# Shear limits of a gold bond wire from two grain orientations

The bulk modulus of a polycrystal with randomly oriented cubic grains follows exactly from the crystal's elastic constants. Its shear modulus is confined to an interval:

$$
K=\frac{c_{11}+2c_{12}}{3},\qquad
\frac{5c_{44}(c_{11}-c_{12})}{4c_{44}+3(c_{11}-c_{12})}\le G\le\frac{c_{11}-c_{12}+3c_{44}}{5}.
$$

The lower limit is the Reuss value $G_R$ and the upper limit is the Voigt value $G_V$. A stack of layers with two grain orientations reproduces $K$, both limits and every shear stiffness between them, in closed form.

## Conventions and premises

The grains are linear elastic and perfectly bonded, and the body has no pores. Strains are small. The tensor strain is $\varepsilon_{ij}$, and the engineering shear strain is $\gamma_{ij}=2\varepsilon_{ij}$ for $i\ne j$. In the cube axes of a grain,

$$
\sigma_{11}=c_{11}\varepsilon_{11}+c_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad
\sigma_{12}=2c_{44}\varepsilon_{12},
$$

and the other components follow by exchanging axes. Two shear stiffnesses shorten the formulas:

$$
a=\frac{c_{11}-c_{12}}{2},\qquad b=c_{44}.
$$

Stability of the crystal requires $a>0$, $b>0$ and $K>0$.

If the strain has zero trace, then $\varepsilon_{22}+\varepsilon_{33}=-\varepsilon_{11}$, and the law becomes a pair of multiplications in the cube axes:

- each diagonal strain component is multiplied by $2a$;
- each off-diagonal strain component is multiplied by $2b$.

## The two-orientation stack

Let $x,y,z$ be fixed axes. Grain type B has its cube axes along $x,y,z$. Grain type A is turned by $\pi/4$ about $z$. Type A fills 2/5 of the volume and type B fills 3/5. The section on random grains derives these fractions.

**Shear in the $xy$ plane.** For type B this strain is off-diagonal in the cube axes, so $\sigma_{xy}=b\gamma_{xy}$. For type A the same strain is a stretch $\gamma_{xy}/2$ along one cube axis and an equal compression along another. It is diagonal there, so $\sigma_{xy}=a\gamma_{xy}$.

**Shear in the $xz$ plane.** This strain is off-diagonal in the cube axes of both types, so $\sigma_{xz}=b\gamma_{xz}$ in both.

The grains form flat layers in a periodic stack without outer edges. The layer normal is $(0,\cos\theta,\sin\theta)$, and $p=\cos^2\theta$ measures its tilt. At $p=1$ the normal points along $y$. At $p=0$ it points along $z$.

### Bulk modulus

Give the whole stack the uniform strain $\varepsilon_{ij}=e\,\delta_{ij}$. This strain has the same form in every set of axes, so each grain answers with the stress

$$
\sigma_{ij}=(c_{11}+2c_{12})\,e\,\delta_{ij}=3Ke\,\delta_{ij}.
$$

Displacement and traction are continuous at every interface, so this is the exact solution. The argument uses neither the orientations nor the shapes of the grains. It therefore gives the same $K$ for the random polycrystal.

### Shear stiffness

Impose a mean shear $\gamma_{xy}=\gamma$ and a mean $\gamma_{xz}=0$. Let $u_x$ be the only displacement, depending on $y$ and $z$. Continuity of $u_x$ permits its gradient to differ between layers only along the layer normal. In layer type $i$,

$$
\gamma_{xy}=\gamma+t_i\cos\theta,\qquad \gamma_{xz}=t_i\sin\theta .
$$

The means require $2t_A+3t_B=0$, which is satisfied by $t_A=3t$ and $t_B=-2t$. The traction on the interfaces points along $x$ and must be equal on both sides:

$$
a\gamma\cos\theta+3t\,[\,b+(a-b)p\,]=b\gamma\cos\theta-2tb .
$$

Solving for $t$ gives

$$
t=-\frac{(a-b)\,\gamma\cos\theta}{5b+3(a-b)p}.
$$

The denominator equals $5b(1-p)+(3a+2b)p$, so it is positive. The mean stress is

$$
\bar\sigma_{xy}=\tfrac25 a(\gamma+3t\cos\theta)+\tfrac35 b(\gamma-2t\cos\theta).
$$

Inserting $t$ and dividing by $\gamma$ gives the stiffness of the stack:

$$
\boxed{G(p)=\frac{2a+3b}{5}-\frac{6(a-b)^2p}{5\,[5b+3(a-b)p]}
=b\,\frac{2a+3b+3(a-b)p}{5b+3(a-b)p}}
$$

The strain and stress are constant within each layer, so equilibrium holds there. With the interface conditions also met, this is an exact solution.

### The two ends

At $p=0$ all layers have the same strain and their stresses average:

$$
G(0)=\frac{2a+3b}{5}=\frac{c_{11}-c_{12}+3c_{44}}{5}=G_V.
$$

At $p=1$ all layers carry the same shear stress and their strains average:

$$
G(1)=\frac{5ab}{3a+2b}=\frac{5c_{44}(c_{11}-c_{12})}{4c_{44}+3(c_{11}-c_{12})}=G_R.
$$

Between the ends,

$$
\frac{dG}{dp}=-\frac{6b(a-b)^2}{[5b+3(a-b)p]^2}\le 0 .
$$

For $a\ne b$ the stiffness thus falls steadily from $G_V$ to $G_R$ and takes each value between them once. The width of the interval is

$$
G_V-G_R=\frac{6(a-b)^2}{5(3a+2b)},
$$

which vanishes if and only if $a=b$, the condition for an elastically isotropic grain.

## Numbers for gold

The compiled room-temperature values listed by Blaschke are $c_{11}=$ 192.44 GPa, $c_{12}=$ 162.98 GPa and $c_{44}=$ 42 GPa. They give $a=$ 14.7 GPa, $b=$ 42 GPa and $K=$ 173 GPa. The stack then has these shear stiffnesses:

| $p=\cos^2\theta$ | $G(p)$ in GPa |
|---|---|
| 0 | 31.1 |
| 1/4 | 29.9 |
| 1/2 | 28.5 |
| 3/4 | 26.6 |
| 1 | 24.1 |

The first entry is $G_V$ and the last is $G_R$. Their difference is 6.96 GPa, or 28.8 % of $G_R$. The volume fractions and the two orientations are the same in every row. The change comes from the tilt of the layers.

$p=\cos^2\theta$ varies from 0 to 1 in the plot of $G(p)$, with the elastic constants of gold and the volume fractions 2/5 and 3/5 held fixed. The stiffness falls from $G_V$ to $G_R$, and the curve steepens as the layer normal turns towards the $y$ axis.

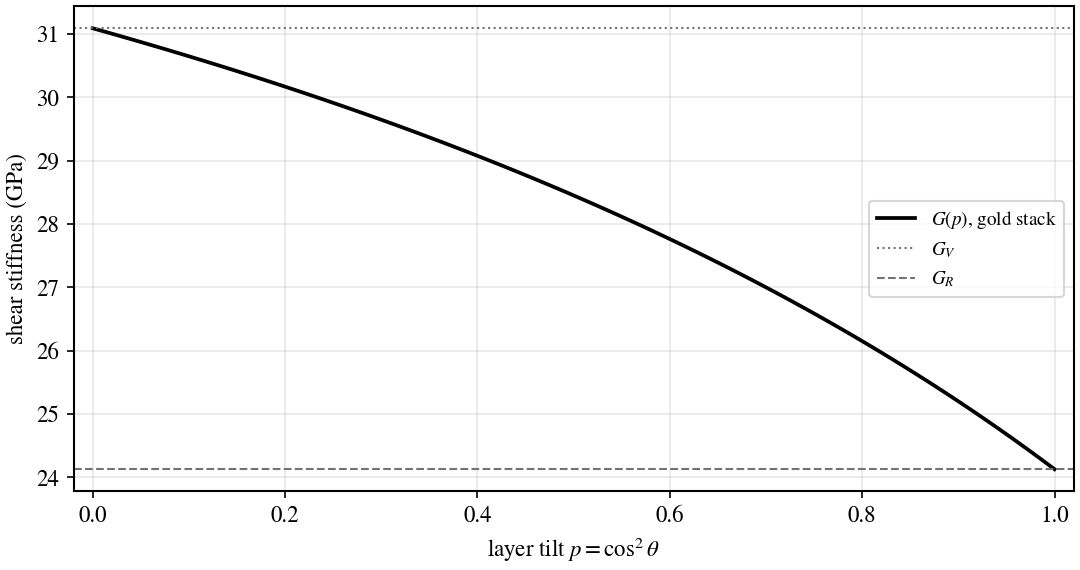

## Comparison with random grains

The general statement needs two steps: an average over orientations and a pair of energy inequalities.

### Why the fractions are 2/5 and 3/5

Consider a shear $\gamma$ along the unit vector $\mathbf m$ on planes with unit normal $\mathbf n$, where $\mathbf m\perp\mathbf n$. In a grain's cube axes the diagonal strains are $\varepsilon_{ii}=\gamma m_in_i$ (no sum), and the sum of all squared strain components is $\gamma^2/2$. Define the diagonal share

$$
s=2\sum_{i=1}^{3}m_i^2n_i^2 .
$$

The diagonal components supply the share $s$ of the squared strain, and the off-diagonal ones supply $1-s$. With the multipliers $2a$ and $2b$, the energy per volume at prescribed strain is

$$
w=\tfrac12\gamma^2\,[\,as+b(1-s)\,].
$$

At prescribed shear stress $\tau$ the same division gives the complementary energy per volume

$$
w^*=\tfrac12\tau^2\left[\frac{s}{a}+\frac{1-s}{b}\right].
$$

For the $xy$ shear of the stack, type A has $s=1$ and type B has $s=0$.

Now average $s$ over uniformly distributed orientations. First hold $\mathbf m$ fixed and turn $\mathbf n$ about it. The mean of $n_i^2$ is $(1-m_i^2)/2$, so the mean of $s$ is $1-\sum_i m_i^4$. For a uniformly distributed direction each component $m_i$ is uniformly distributed between $-1$ and 1, and $\langle m_i^4\rangle=1/5$. Therefore

$$
\langle s\rangle=1-\frac35=\frac25 .
$$

The stack has the same mean, because 2/5 of its volume has $s=1$ and the rest has $s=0$.

### Why the limits hold

Take a volume of the polycrystal that is elastically isotropic as a whole and large enough for prescribed surface displacements and prescribed surface tractions to give the same $G$.

**Upper limit.** Prescribe surface displacements that correspond to a uniform shear $\gamma$. By the theorem of minimum potential energy, the true strain field stores no more energy than any compatible field with these surface displacements. The uniform strain is such a field, so

$$
\tfrac12G\gamma^2\le\langle w\rangle=\tfrac12\gamma^2\,\frac{2a+3b}{5}
\quad\Rightarrow\quad G\le G_V .
$$

**Lower limit.** Prescribe surface tractions that correspond to a uniform shear stress $\tau$. By the theorem of minimum complementary energy, the true stress field has no more complementary energy than any equilibrated field with these tractions. The uniform stress is such a field, so

$$
\frac{\tau^2}{2G}\le\langle w^*\rangle=\frac{\tau^2}{2}\left[\frac{2}{5a}+\frac{3}{5b}\right]
\quad\Rightarrow\quad G\ge G_R .
$$

The stack and the random polycrystal agree as follows:

| Quantity | Two-orientation stack | Random polycrystal |
|---|---|---|
| Bulk modulus | $K$ | $K$ |
| Mean diagonal share | 2/5 for the $xy$ shear | 2/5 for every shear |
| Shear stiffness | $G(p)$, fixed by the tilt | between $G_R$ and $G_V$ |

The stack reaches both ends with $\langle s\rangle=2/5$. Limits for a given shear that use $a$, $b$ and this mean alone therefore cannot be narrower.

## From shear modulus to wire tension

Let the bond wire satisfy the premises of the random polycrystal, with grains small enough for its cross-section to act as a uniform isotropic solid. An axial stress $\sigma$ has the mean normal stress $\sigma/3$. This changes the volume by the fraction $(\sigma/3)/K$, and one third of that fraction is axial strain. The remaining axial stress $2\sigma/3$ contributes $\sigma/(3G)$. Hence Young's modulus $E$ obeys

$$
\frac1E=\frac13\left(\frac1G+\frac{1/3}{K}\right),\qquad E=\frac{3GK}{K+G/3}.
$$

At fixed $K$, $E$ rises with $G$, so the shear limits turn directly into limits on $E$. For gold they are 69.2 GPa and 88.0 GPa.

Take a wire of diameter $d=$ 25 µm under an elastic axial strain of 0.05 %. Its tension is $E\,\varepsilon\,\pi d^2/4$, which lies between 17.0 mN and 21.6 mN.

## Exercise: the midpoint of the interval

**Problem.** Find the tilt at which the stack's shear stiffness is $(G_V+G_R)/2$, for $a\ne b$.

**Solution.** The subtracted term in $G(p)$ must be half its value at $p=1$:

$$
\frac{p}{5b+3(a-b)p}=\frac{1}{2(3a+2b)} .
$$

Cross-multiplication gives $p\,(3a+7b)=5b$, so

$$
p=\frac{5b}{3a+7b}.
$$

For gold, $p=$ 0.621. The angle between the layer normal and the $y$ axis is 38.0 degrees, and the stiffness is 27.6 GPa.